MINIMUM ON-RESISTANCE OF A DRIFT LAYER: WHICH DOPING PROFILE?

A drift layer must hold off a voltage V when the device blocks and carry current with little resistance when it conducts. This guide finds the doping profile with the least resistance, then turns the result into test problems for a device optimiser. At each "Predict", cover the lines below it and commit to an answer before reading on.

1. Premises and conventions

The n-type layer occupies 0 ≤ x ≤ W, with the blocking junction at x = 0 and a substrate of zero resistance at x = W. All quantities vary along x alone. The donor density N(x) is positive, and W and N(x) are both free to be chosen.

Blocking state: the whole layer is depleted, donors are fully ionised and mobile charge is absent. E(x) is the magnitude of the field, which points from the substrate towards the junction. The field at the junction has the fixed value E(0) = Ec, and E(W) = Ew ≥ 0. V denotes the full potential drop across the layer, including any built-in part.

Conducting state: the electron density equals N(x), and the mobility μ is constant. The permittivity ε is also constant, and q is the positive elementary charge.

2. The two integrals

Poisson's equation for the field magnitude reads

dE/dx = −qN/ε.

The minus sign follows from the convention above: the field component along +x is −E, and its derivative is +qN/ε. Define the slope

s(x) = −dE/dx = qN/ε > 0.

Thus E falls steadily from Ec, which is the peak field. The blocking voltage is

V = ∫₀ᵂ E dx.   (1)

In drift-diffusion theory the current density has magnitude J = μN |dF/dx|, where F is the electron quasi-Fermi energy. This form contains both drift and diffusion. The voltage lost across the layer is the change of F divided by q, so it equals J ∫₀ᵂ dx/(qμN). Division by J gives the specific resistance, which is resistance times area:

R = ∫₀ᵂ dx/(qμN) = (1/(με)) ∫₀ᵂ dx/s.   (2)

The task is to minimise (2) at fixed V and Ec.

Predict: should the donors be denser near the junction or near the substrate?

Integrate Poisson's equation once to get E(x) = Ec − (q/ε) ∫₀ˣ N(y) dy. Put this into (1) and exchange the order of integration. A donor at y lowers the field everywhere from y to W, so

V = Ec W − (q/ε) ∫₀ᵂ (W − y) N(y) dy.

A donor near the junction costs more voltage than one near the substrate. The resistance integrand 1/(qμN) has no such dependence on position. The doping should therefore rise towards the substrate. The next step finds how fast.

3. A lower bound for every allowed profile

Predict: V contains E, while R contains 1/s. Which inequality connects an integral of a product to the integrals of two squares?

It is the Cauchy–Schwarz inequality. Split the integrand of (1) into two factors:

E = (E √s) · (1/√s).

Then

V² ≤ [∫₀ᵂ E² s dx] · [∫₀ᵂ dx/s].   (3)

The second bracket is μεR by (2). The first can be evaluated without knowing the profile, because s dx = −dE:

∫₀ᵂ E² s dx = ∫ from Ew to Ec of E² dE = (Ec³ − Ew³)/3.

Inequality (3) becomes

R ≥ (3/(με)) · V²/(Ec³ − Ew³).   (4)

Predict: which value of Ew makes the right-hand side smallest?

The denominator is largest at Ew = 0. Hence every allowed profile obeys

R ≥ (3/(με)) · V²/Ec³.   (5)

A bound is a minimum if some allowed profile reaches it. That profile must give equality in both steps.

4. The profile that reaches the bound

Equality in Cauchy–Schwarz requires the two factors to be proportional: E√s = λ/√s with a constant λ. Therefore

E s = λ.

Since s = −dE/dx, this is −½ d(E²)/dx = λ. Integration from the junction gives

E² = Ec² − 2λx.

Equality in the second step requires E(W) = 0, so λ = Ec²/(2W) and

E(x) = Ec √(1 − x/W).   (6)

The width follows from the voltage:

V = Ec ∫₀ᵂ √(1 − x/W) dx = (2/3) Ec W,

W = (3/2) · V/Ec.   (7)

Predict: given E s = λ, how does the doping vary with the local field?

It varies as 1/E. From N = εs/q = ελ/(qE), with (6) and (7),

N(x) = N₀ / √(1 − x/W),   N₀ = εEc²/(3qV).   (8)

This density grows without limit as x approaches W, but its integral is finite: ∫₀ᵂ N dx = 2N₀W = εEc/q. That is the donor charge per area, divided by q, which brings the field from Ec to zero.

Now insert (8) into (2) as a separate check:

R = (1/(qμN₀)) ∫₀ᵂ √(1 − x/W) dx = 2W/(3qμN₀).

With W from (7) and N₀ from (8), this is

Rmin = (3/(με)) · V²/Ec³.   (9)

The bound is reached, so (9) is the minimum. The equality conditions fix λ, W and N(x), so the minimising profile is unique apart from changes at isolated points, which alter no integral.

5. First test for an optimiser: scan one exponent

Consider trial fields E = Ec(1 − x/W)ᵐ with 0 < m < 2. The voltage condition gives W = (m + 1)V/Ec. The slope is

s = (mEc/W)(1 − x/W)^(m−1).

Equation (2) then yields

R = W² / [μεEc m(2 − m)] = [V²/(μεEc³)] · (m + 1)² / [m(2 − m)].

Predict: where is the minimum, and what is the last factor there?

Expand (m + 1)² − 3m(2 − m) = 4m² − 4m + 1 = (2m − 1)². Therefore

(m + 1)² / [m(2 − m)] = 3 + (2m − 1)² / [m(2 − m)].

The minimum is 3, at m = 1/2, in agreement with (6) and (9). Uniform doping with the field just reaching zero at the substrate is m = 1. Its factor is 4, so its resistance is 4/3 of the minimum.

The plot below shows R/Rmin for these trial fields as a function of m, with V, Ec, μ and ε held fixed. The curve touches the lower bound only at m = 1/2 and is flat there, so a small error in the exponent costs little resistance. Uniform doping, at m = 1, already lies clearly above the bound.

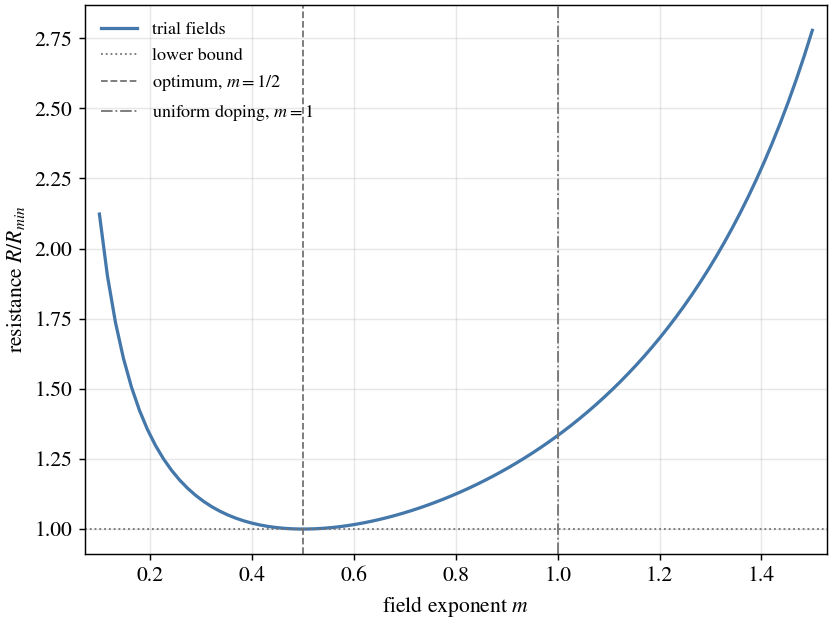

6. Second test: a staircase of uniform sublayers

Let a simulator represent the layer by M uniform sublayers, numbered j = 1 to M from the junction. Each takes the same field drop h = Ec/M, and the field ends at zero. The widths wⱼ are the unknowns. Within a sublayer the field is linear, so its mean is the midpoint value

Eⱼ = Ec(2M − 2j + 1)/(2M).

Poisson's equation gives qNⱼ = εh/wⱼ. The voltage and resistance are then

V = Σ Eⱼwⱼ,   R = Σ wⱼ/(qμNⱼ) = (1/(μεh)) Σ wⱼ².

Predict: which widths minimise Σ wⱼ² at fixed V?

The Cauchy–Schwarz inequality for sums gives V² ≤ (Σ Eⱼ²)(Σ wⱼ²), with equality when wⱼ is proportional to Eⱼ. The sum of the first M odd squares is M(4M² − 1)/3, so

Σ Eⱼ² = Ec²(4M² − 1)/(12M).

The voltage condition sets the scale of the widths:

wⱼ = VEⱼ/Σ Eⱼ² = (V/Ec) · 6(2M − 2j + 1)/(4M² − 1).

The corresponding doping is

Nⱼ = εh/(qwⱼ) = N₀(4M² − 1) / [2M(2M − 2j + 1)].   (10)

The least staircase resistance is

R(M) = V²/(μεh Σ Eⱼ²) = Rmin · 4M²/(4M² − 1).   (11)

For M = 1 this returns the factor 4/3 of the uniform layer. The relative excess over Rmin is

R(M)/Rmin − 1 = 1/(4M² − 1).

Multiplied by M², this excess tends to 1/4 as M grows: the staircase converges at second order. An optimiser run on this staircase problem must reproduce both the limit (9) and the finite-M value (11). Comparison with (11) separates an error of the optimiser from the error of the staircase.

Predict: how many sublayers keep the relative excess at or below a tolerance δ?

Solve 1/(4M² − 1) ≤ δ for M:

M ≥ ½ √(1 + 1/δ).   (12)

7. Numerical illustration: a model drift layer for a vertical 4H-SiC MOSFET

Take a potential drop of V = 1200 V across the drift layer. The model uses an assumed relative permittivity of 10, an assumed constant electron mobility of 800 cm²/(V s) and an assumed peak field of 2 × 10⁶ V/cm. The results below belong to this model. They cover the drift layer alone, without channel, contacts or substrate.

Equation (7) gives the width:

W = (3/2) · V/Ec = 9 μm.

Equation (8) gives the donor density at the junction:

N₀ = εEc²/(3qV) = 6.14 × 10¹⁵ cm⁻³.

Halfway through the layer the density is √2 N₀ = 8.68 × 10¹⁵ cm⁻³.

Equation (9) gives the minimum specific resistance:

Rmin = (3/(με)) · V²/Ec³ = 7.62 × 10⁻⁴ Ω cm².

The uniform layer of section 5, with the same V and Ec, has 4Rmin/3 = 0.00102 Ω cm².

Now set the staircase tolerance to δ = 0.001. By (12), the smallest sufficient number of sublayers is M = 16. From (10), their doping runs from 6.33 × 10¹⁵ cm⁻³ at the junction to 1.96 × 10¹⁷ cm⁻³ at the substrate. By (11), the target for the optimiser is

R(M) = 7.6310 × 10⁻⁴ Ω cm²,

compared with the continuous minimum Rmin = 7.6235 × 10⁻⁴ Ω cm².